Lithium donates electrons to silicon, and boron removes them. A chemical analysis counts every lithium atom, while a Hall measurement counts the electrons left over. To connect the two numbers, it helps to draw the same samples twice: once by how they were made, and once by what the instruments report. Here the samples are modelled, not measured: silicon with fixed boron takes up lithium from a source at 1100 K until equilibrium, and is then quenched. All densities below are in $10^{19}$ cm$^{-3}$.

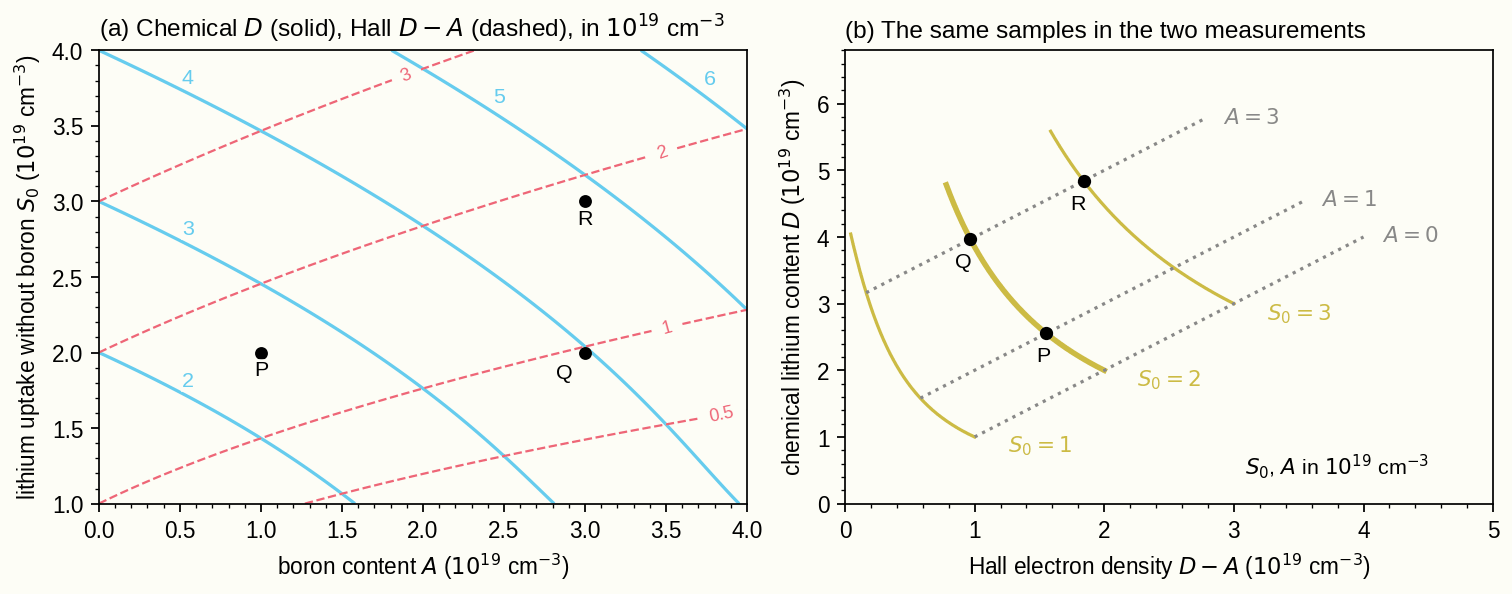

**1. Separate recipe from result.** The axes of panel (a) are the recipe: the boron content $A$, and $S_0$, the lithium that a boron-free piece would take up from the same source at the same temperature. The contours are the results: lithium content $D$ (solid) and Hall density $D-A$ (dashed). In panel (b) the results become the axes and the recipe becomes the grid.

To check that you are reading (a) correctly, find where solid 3 meets dashed 2. The crossing must lie at $A=1$, the difference between the labels. Every other crossing obeys the same rule.

**2. Read boron from the dotted lines.** In (b), each dotted line has fixed boron. Its height above the $A=0$ line, measured vertically, is $A$. All these lines have slope one, although the unequal axis scales make them look flatter.

Going from Q to R therefore raises both readings equally: the boron is unchanged and the lithium source is stronger.

**3. Read the source from the yellow curves.** Now go from P to Q. The source is the same, but boron rises by 2. Lithium rises by about 1.4; read the accompanying fall in Hall density from the horizontal axis. Rise and fall together account for the added boron, so about 70% of its charge is balanced by extra lithium and the rest by lost electrons.

The shape of the curve has a simple origin. Each lithium atom that enters releases an electron, so equilibrium fixes the product $Dn$, where $n$ is the electron density during the anneal. Boron lowers $n$, and $D$ rises to compensate. If the Hall density equalled $n$, each yellow curve would be a hyperbola. At P, $1.55\times2.55\approx4.0$, the same as $2\times2$ at the curve's lower end.

Try this product on the $S_0=1$ curve. It starts at 1, but at the upper end it has dropped to roughly 0.2. The missing ingredient is holes: the hot crystal also contains thermally created holes, with density $p$, and neutrality makes $D-A=n-p$. Near that upper end $n$ and $p$ are almost equal, so few electrons remain after cooling, even though the lithium content is about four times that of the boron-free piece.

**4. Work backwards from two measurements.** Suppose a sample gives a Hall density of 1.2 and a lithium content of 3.2.

- Subtract: the boron content is 2.0.
- Place the point in (b) and find the yellow curve it falls on.
- Follow that curve down to $A=0$. The lithium content there is what the same source would have put into boron-free silicon.
- Take this $S_0$ and $A=2.0$ back to (a). The point should lie between solid 3 and 4, and between dashed 1 and 2.

Two instruments have now yielded two facts about the preparation, neither of which was measured directly.

**5. Know which grid to trust further.** The dotted lines rest on charge counting. They require that all unpaired dopants are ionized when the Hall density is measured, and that no lithium precipitates during cooling. Neutral lithium–boron pairs do not upset them, because a pair removes one donor and one acceptor from the count together.

The yellow curves also need the equilibrium model, which leaves pairs out. A rough estimate for $S_0=2$, $A=2$ suggests that pairing during the anneal would shift the readings from (1.2, 3.2) to about (1.4, 3.4). Mark both points in (b): the shift runs parallel to the dotted lines. The boron reading survives, but the inferred source strength comes out too high.